## The wafer centre on the rotation axis

**The result and its premises.** Let $x$ run along the gas flow, and let the local growth rate be steady, unchanged by rotation and equal to $G_0e^{-x/\ell}$ with $\ell>0$. A wafer of radius $R$ turns at constant angular speed about its own centre, which lies at $x_0$. Averaged over whole turns, the rate at distance $r$ from the centre is

$$G(r)=G_0e^{-x_0/\ell}\,I_0(r/\ell),$$

where $I_n$ is the modified Bessel function. Since $I_0(u)=1+u^2/4+\dots$, the edge exceeds the centre by the fraction $R^2/(4\ell^2)$ for $R\ll\ell$.

**Where "about its own centre" enters.** A point at distance $\rho$ from the *axis* passes through $x=x_0+\rho\cos\theta$, and its average is

$$\frac{G_0e^{-x_0/\ell}}{2\pi}\int_0^{2\pi}e^{-(\rho/\ell)\cos\theta}\,d\theta=G_0e^{-x_0/\ell}I_0(\rho/\ell).$$

The Bessel function thus belongs to $\rho$. Replacing $\rho$ by the wafer radius coordinate $r$ is the step that needs a centred wafer.

**Dropping it.** Keep the axis at $x_0$, but let the wafer centre sit a distance $d$ from it. Measure the angle $\varphi$ on the wafer from the direction that points from the axis to the wafer centre. Then

$$\rho^2=r^2+d^2+2rd\cos\varphi,\qquad \rho=r+d\cos\varphi+O(d^2)\quad(r>0).$$

With $I_0'=I_1$, the first correction follows:

$$G(r,\varphi)\approx G_0e^{-x_0/\ell}\left[I_0(r/\ell)+\frac d\ell\,I_1(r/\ell)\cos\varphi\right].$$

At $r=0$ the rate contains $I_0(d/\ell)=1+O(d^2)$, so the centre has no first-order change, in agreement with $I_1(0)=0$.

**What the correction looks like.** For $R\ll\ell$, $I_1(R/\ell)\approx R/(2\ell)$. Relative to the centre, the edge excess becomes

$$\frac{R^2}{4\ell^2}+\frac{Rd}{2\ell^2}\cos\varphi=\frac{R^2}{4\ell^2}\left(1+\frac{2d}{R}\cos\varphi\right).$$

The film is tilted: thicker on the side farther from the axis, thinner on the opposite side. The fractional change of the excess, $2d/R$ at its largest, does not contain $\ell$.

**Why a ring average hides it.** During a turn, $x=x_0+d\cos\theta+r\cos(\theta+\varphi)$. Averaging over $\theta$ and $\varphi$ lets the two cosines vary independently, so the exponential factorises into $I_0(d/\ell)\,I_0(r/\ell)$. Division by the centre rate leaves $I_0(r/\ell)$ for any $d$. The offset therefore shows in the variation round a ring, not in the ring's mean.

**Size for GaN on sapphire.** Take a 100 mm wafer, an assumed decay length $\ell=$ 200 mm, an assumed offset $d=$ 2 mm and an assumed centre thickness of 3000 nm. Thickness is proportional to the averaged rate over whole turns. The model gives:

| Quantity at the edge | Relative to centre thickness | Thickness |
|---|---|---|
| Excess, centred wafer | 1.57 % | 47.1 nm |
| Amplitude of first correction | ±0.126 % | ±3.78 nm |

The correction thus changes the edge excess by up to 8.03 % of itself. Between opposite ends of the diameter through the axis, the thickness differs by 7.56 nm.

The angle $\varphi$ runs once round the wafer edge in the figure, which shows the edge thickness minus the centre thickness from the full $I_0(\rho/\ell)$, with the wafer diameter held at 100 mm, $\ell$ at 200 mm, $d$ at 2 mm and the centre thickness at 3000 nm. The excess is largest at $\varphi=0$, on the side farther from the axis, and smallest half a turn away, and it swings about the constant level of the centred wafer.

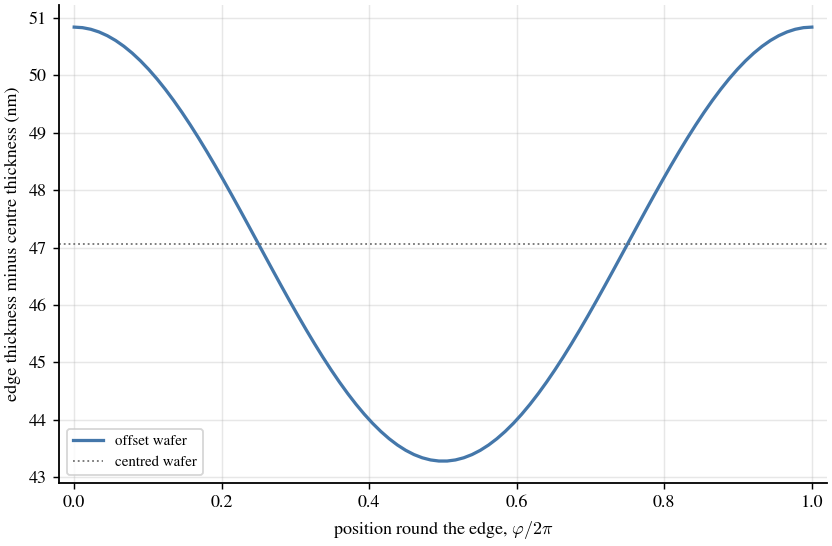

